# Timing a surface

A light pulse creates extra charge carriers in a wafer. They vanish inside it and at its two identical surfaces. A clock gives their decay time; the surface recombination velocity $S$ says how readily a surface removes them. The figure links the two in a model wafer with properties close to those of p-type silicon, thickness $W=0.0525$ cm and diffusion coefficient $D=24.4$ cm²/s. The mean density is fed by patterns $\cos(2bx/W)$, with $x$ measured from the mid-plane, each fading at its own rate.

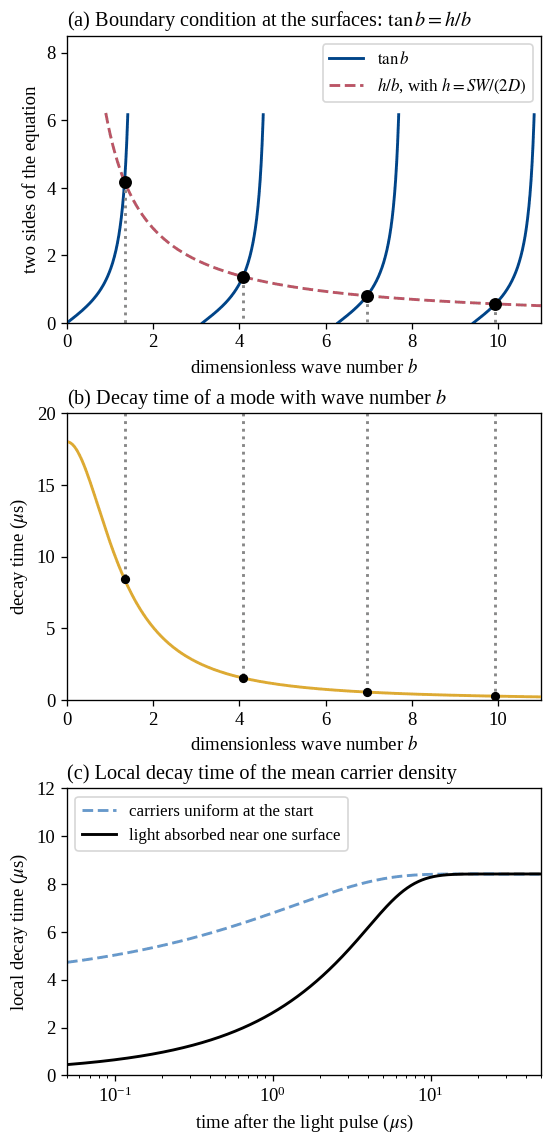

In (c), both starting distributions end on the same plateau: only the slowest pattern is left. Carry the plateau's height to the curve in (b), then follow the dotted line up to the first crossing in (a). There $b\approx1.3$ and $h/b\approx4.2$, so $h\approx5.5$ and

$$S=\frac{2Dh}{W}\approx5\times10^3\ \text{cm/s}.$$

A time has become a surface property, provided the lifetime inside the wafer, the value at $b=0$ in (b), is known.

Now let $S$ grow without limit. The first crossing moves only to $b=\pi/2$, where the decay time is 7.0 µs. Compare that with the plateau: carriers must still diffuse to the surface, so for fast surfaces a small timing error becomes a large error in $S$.

The calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
